Dear colleague,

Consider the four Bloch states at a corner of the Brillouin zone of graphene, and the terms that can split them under the point group $D_{6h}$, $C_{6v}$ or $C_{3v}$, with lattice translations and time reversal kept. I will derive these terms from a lattice with two sites per cell, solve for the levels, and then show that, apart from a constant energy, the lattice contains every term that these symmetries allow at the zone corner.

\section*{The model}

Take independent electrons in a honeycomb sheet in the $xy$ plane, with lattice constant $a$ and one $p_z$ orbital on each of the sites A and B. Lattice translations and time reversal are symmetries throughout. The Pauli matrices $\sigma_i$ act on the sublattice, with $\sigma_z=+1$ on A, and the Pauli matrices $s_i$ act on the spin. The bonds from A to B are $\mathbf d_j=a\,\mathbf n_j/\sqrt3$, with $\mathbf n_1=(0,1)$ and $\mathbf n_{2,3}=(\mp\sqrt3/2,-1/2)$. The second-neighbour vectors are $\mathbf b_1=\mathbf d_3-\mathbf d_2$, $\mathbf b_2=\mathbf d_1-\mathbf d_3$ and $\mathbf b_3=\mathbf d_2-\mathbf d_1$. Bloch sums carry the phase $e^{i\mathbf q\cdot\mathbf r}$ at the actual site positions.

The model has five real parameters: a hopping $t$, a staggered potential $\pm M$, a spin-flip hopping $\lambda_R$ along the bonds, and imaginary second-neighbour hoppings of strength $\lambda_V+\lambda_I$ on A and $\lambda_V-\lambda_I$ on B. Its Bloch matrix is
\begin{equation}
h(\mathbf q)=\begin{pmatrix} M+(\lambda_V+\lambda_I)\,g\,s_z & F\\ F^\dagger & -M+(\lambda_V-\lambda_I)\,g\,s_z\end{pmatrix},
\label{eq:lattice}
\end{equation}
where
\begin{equation}
\begin{aligned}
F&=\sum_{j=1}^3\Big[-t+\frac{2i}{3}\lambda_R\,(s_xn_{jy}-s_yn_{jx})\Big]e^{i\mathbf q\cdot\mathbf d_j},\\
g&=-\frac{2}{3\sqrt3}\sum_{j=1}^3\sin(\mathbf q\cdot\mathbf b_j).
\end{aligned}
\end{equation}
The valleys lie at $\mathbf K_\tau=\tau\,(4\pi/3a,0)$ with $\tau=\pm1$. There the three bond phases are $1$, $e^{-2\pi i\tau/3}$ and $e^{2\pi i\tau/3}$, so that
\begin{equation}
\sum_j e^{i\mathbf K_\tau\cdot\mathbf d_j}=0,\qquad
i\sum_j\mathbf n_j\,e^{i\mathbf K_\tau\cdot\mathbf d_j}=\frac32(-\tau,\,i),\qquad
g=\tau,\qquad \nabla g=0.
\end{equation}
Put $\mathbf q=\mathbf K_\tau+\mathbf k$. Keep the spin-independent terms to first order in $\mathbf k$ and the spin-dependent terms at $\mathbf k=0$; this is what I mean below by ``this order''. Then
\begin{equation}
\begin{aligned}
H_\tau={}&\hbar v\,(\tau\sigma_xk_x+\sigma_yk_y)+\lambda_I\,\tau\sigma_zs_z\\
&+\lambda_R\,(\tau\sigma_xs_y-\sigma_ys_x)+M\sigma_z+\lambda_V\,\tau s_z,
\end{aligned}
\label{eq:valley}
\end{equation}
with $\hbar v=\sqrt3\,at/2$. After the kinetic term come the intrinsic spin--orbit term, the Rashba term, the staggered mass and the valley-Zeeman term. Time reversal gives $H_-(-\mathbf k)=s_yH_+(\mathbf k)^*s_y$, so it suffices to treat $\tau=+1$.

\section*{The levels in closed form}

At $\mathbf k=0$ nothing has been dropped. In the basis $(A{\uparrow},A{\downarrow},B{\uparrow},B{\downarrow})$,
\begin{equation}
h(\mathbf K_+)=\begin{pmatrix}
\lambda_I+M+\lambda_V&0&0&0\\
0&-\lambda_I+M-\lambda_V&2i\lambda_R&0\\
0&-2i\lambda_R&-\lambda_I-M+\lambda_V&0\\
0&0&0&\lambda_I-M-\lambda_V
\end{pmatrix}.
\label{eq:corner}
\end{equation}
Two states stand alone and two form a pair, with energies
\begin{equation}
E^{a}_\pm=\lambda_I\pm(M+\lambda_V),\qquad
E^{b}_\pm=-\lambda_I\pm\sqrt{(M-\lambda_V)^2+4\lambda_R^2}.
\label{eq:levels}
\end{equation}
For $M=\lambda_V=0$ these are $\lambda_I$ (twice) and $-\lambda_I\pm2\lambda_R$.

To turn these levels into a gap we need the dispersion of \eqref{eq:valley}, still with $M=\lambda_V=0$. The rotation $\exp[-i\varphi(\sigma_z+s_z)/2]$ turns $\mathbf k$ and leaves the spin--orbit terms unchanged, so take $\mathbf k$ along $x$. Then $\sigma_xs_y$ commutes with $H_+$; call its eigenvalue $\mu=\pm1$. Because $\sigma_ys_x=(\sigma_xs_y)(\sigma_zs_z)$, the Rashba term becomes $\mu\lambda_R(1-\sigma_zs_z)$. The kinetic term anticommutes with $\sigma_zs_z$ and connects its two eigenstates. With a suitable choice of phases, each $\mu$ gives
\begin{equation}
\begin{aligned}
H_\mu&=\begin{pmatrix}\lambda_I&\hbar vk\\ \hbar vk&-\lambda_I+2\mu\lambda_R\end{pmatrix},\\
E_{\mu\pm}&=\mu\lambda_R\pm\sqrt{(\hbar vk)^2+(\lambda_I-\mu\lambda_R)^2}.
\end{aligned}
\end{equation}
Take $\lambda_I>0$ and fill the lower two bands. The upper branches rise with $|k|$ and the lower ones fall, so the band edges lie at $k=0$, and the gap is
\begin{equation}
\Delta=\begin{cases}2(\lambda_I-|\lambda_R|),&|\lambda_R|<\lambda_I,\\ 0,&|\lambda_R|\ge\lambda_I.\end{cases}
\label{eq:gap}
\end{equation}
In the second case an upper and a lower branch touch at the energy $\lambda_I$.

\section*{The general statement}

Now forget the hoppings and let $H_+(\mathbf k)$ be any Hermitian matrix on the same four states. Translations forbid coupling between the valleys, since $\mathbf K_+-\mathbf K_-$ is no reciprocal lattice vector. Put the origin at a hexagon centre, with A at $\mathbf d_1$ and B at $-\mathbf d_1$. A rotation by $2\pi/3$ shifts $\mathbf K_+$ by a reciprocal vector $\mathbf G$ with $\mathbf G\cdot\mathbf d_1=2\pi/3$. It therefore acts as $e^{2\pi i\sigma_z/3}$ on the Bloch sums and as $e^{-i\pi s_z/3}$ on the spin. Up to overall phases, the operations that keep the valley are generated by
\begin{equation}
\begin{aligned}
C_3&=\mathrm{diag}(e^{i\pi/3},-1,-1,e^{-i\pi/3}),&&\mathbf k'=\mathbf k\ \text{turned by}\ 2\pi/3,\\
\Theta&=s_z\mathcal C,&&\mathbf k'=(k_x,-k_y),\\
m_y&=\sigma_xs_y,&&\mathbf k'=(k_x,-k_y),\\
m_z&=s_z,&&\mathbf k'=\mathbf k.
\end{aligned}
\end{equation}
Here $\mathcal C$ is complex conjugation. The operator $\Theta$ combines time reversal $is_y\mathcal C$ with the mirror $x\to-x$, whose spin factor is $s_x$; each of the two exchanges the valleys. The mirror $m_y$ reverses $y$ and exchanges A with B, and $m_z$ reverses $z$. Invariance under an operation $U$ means $UH_+(\mathbf k)U^{-1}=H_+(\mathbf k')$.

By $C_{3v}$ I mean the subgroup of $C_{6v}$ whose mirrors contain the bonds and so preserve each sublattice. It imposes $C_3$ and $\Theta$. The group $C_{6v}$ imposes $m_y$ as well, and $D_{6h}$ imposes $m_z$ in addition. At $\mathbf k=0$ the count runs as follows.
\begin{enumerate}
\item $C_3$ permits matrix elements between states of equal eigenvalue: four real diagonal elements and one complex element joining $A{\downarrow}$ to $B{\uparrow}$. Then $\Theta$ makes that element imaginary. Five real parameters remain in $C_{3v}$, namely a constant energy and the four of \eqref{eq:corner}.
\item $m_y$ reverses $\sigma_z$ and $s_z$ but keeps $\sigma_zs_z$ and the Rashba term. Thus $M=\lambda_V=0$ in $C_{6v}$, and three parameters remain.
\item $m_z$ reverses $s_x$ and $s_y$. Thus $\lambda_R=0$ in $D_{6h}$, which leaves the constant and $\lambda_I$.
\end{enumerate}

Next take the terms linear in $\mathbf k$. A matrix unchanged by $C_3$ cannot multiply a component of $\mathbf k$, which removes $1$ and $\sigma_z$. The pair $(\sigma_x,\sigma_y)$ rotates like $\mathbf k$ and gives $\sigma_xk_x+\sigma_yk_y$ and $\sigma_xk_y-\sigma_yk_x$, of which $\Theta$ forbids the second. The spin-independent kinetic term is therefore the same in all three groups. In $D_{6h}$ every coefficient must also commute with $m_z$ and with $\Theta m_y\propto\sigma_xs_x\mathcal C$, since both leave $\mathbf k$ fixed. The one spin-dependent matrix that does so is $\sigma_zs_z$, and it is unchanged by $C_3$, so it cannot multiply $\mathbf k$ either.

Up to a constant, the first line of \eqref{eq:valley} is thus complete in $D_{6h}$ through first order in $\mathbf k$, spin included. At this order $C_{6v}$ adds the Rashba term, and $C_{3v}$ adds the staggered mass and the valley-Zeeman term. The lattice \eqref{eq:lattice} has one independent parameter for each invariant, so \eqref{eq:levels} is the general spectrum of these four states at the zone corner.

\section*{Numbers}

A flat free-standing sheet has the symmetry $D_{6h}$. Your gate field along $z$ lowers it to $C_{6v}$. A support that makes A and B inequivalent, while keeping the translations, the threefold axis and the bond mirrors, lowers it to $C_{3v}$.

All parameters here are assumed, so the results belong to the model. I take $a=0.25$~nm and $t=3$~eV, which give $\hbar v=0.650$~eV\,nm, and $\lambda_I=0.02$~meV. Where they are nonzero, the other couplings are $\lambda_R=0.005$~meV or $0.03$~meV, $M=0.008$~meV and $\lambda_V=0.002$~meV. The table lists $\lambda_R$, $M$ and $\lambda_V$ for each case, the levels \eqref{eq:levels} in ascending order, and the spacing $\Delta_K$ of the middle two, all in $\mu$eV. Numerical diagonalisation of \eqref{eq:lattice} at $\mathbf K_+$ gives the same levels.

\begin{center}
\begin{tabular}{l|rrr|rrrr|r}
Group & $\lambda_R$ & $M$ & $\lambda_V$ & $E_1$ & $E_2$ & $E_3$ & $E_4$ & $\Delta_K$\\ \hline
$D_{6h}$ & $0$ & $0$ & $0$ & $-20.0$ & $-20.0$ & $20.0$ & $20.0$ & $40.0$\\
$C_{6v}$ & $5.0$ & $0$ & $0$ & $-30.0$ & $-10.0$ & $20.0$ & $20.0$ & $30.0$\\
$C_{6v}$ & $30.0$ & $0$ & $0$ & $-80.0$ & $20.0$ & $20.0$ & $40.0$ & $0$\\
$C_{3v}$ & $5.0$ & $8.0$ & $2.0$ & $-31.7$ & $-8.3$ & $10.0$ & $30.0$ & $18.3$
\end{tabular}
\end{center}

In the first three rows $\Delta_K$ is the gap \eqref{eq:gap}. The free-standing model sheet has $\Delta=40.0$~$\mu$eV; the weaker Rashba coupling reduces this to $30.0$~$\mu$eV, and the stronger one closes it. Neither splits the doublet at $\lambda_I$. In the last row the doublet splits by $2|M+\lambda_V|=20.0$~$\mu$eV, so if you resolve such a splitting, you have excluded both $D_{6h}$ and $C_{6v}$.

The figure compares the upper three levels in $C_{6v}$, where $M=\lambda_V=0$, with those in $C_{3v}$, where $M=0.008$~meV and $\lambda_V=0.002$~meV, as $\lambda_R$ grows at fixed $\lambda_I=0.02$~meV. In $C_{6v}$ the level $E^b_+$ rises linearly and meets the doublet at $\lambda_R=\lambda_I$, where the gap closes. In $C_{3v}$ the level $E^b_+$ approaches the same line at large $\lambda_R$, whereas the doublet stays split by the same amount at every $\lambda_R$.

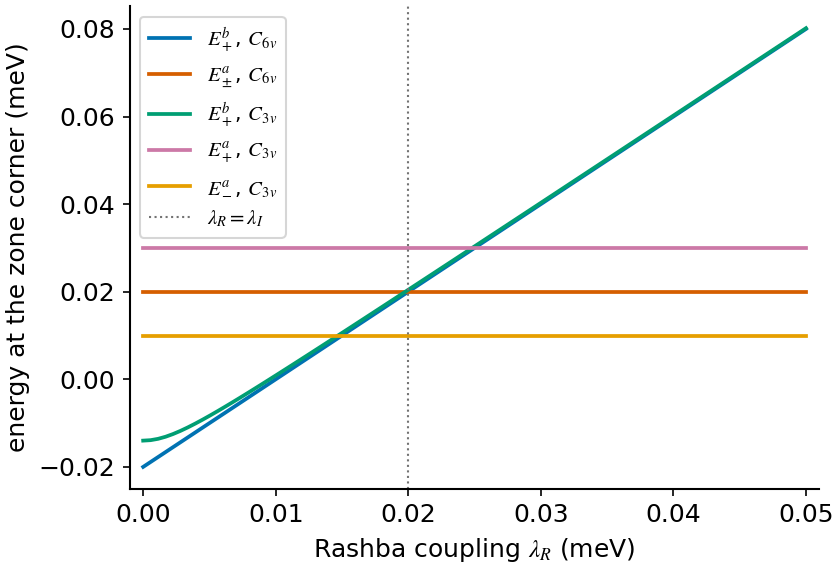

Once you have identified the two pairs in \eqref{eq:levels}, the distance between their centres gives you $2\lambda_I$, and their splittings give $|M+\lambda_V|$ and $(M-\lambda_V)^2+4\lambda_R^2$. In $C_{6v}$ this fixes $\lambda_I$ and $|\lambda_R|$. In $C_{3v}$ it fixes three combinations of four parameters, so the levels at the zone corner cannot by themselves separate the Rashba coupling from $M-\lambda_V$.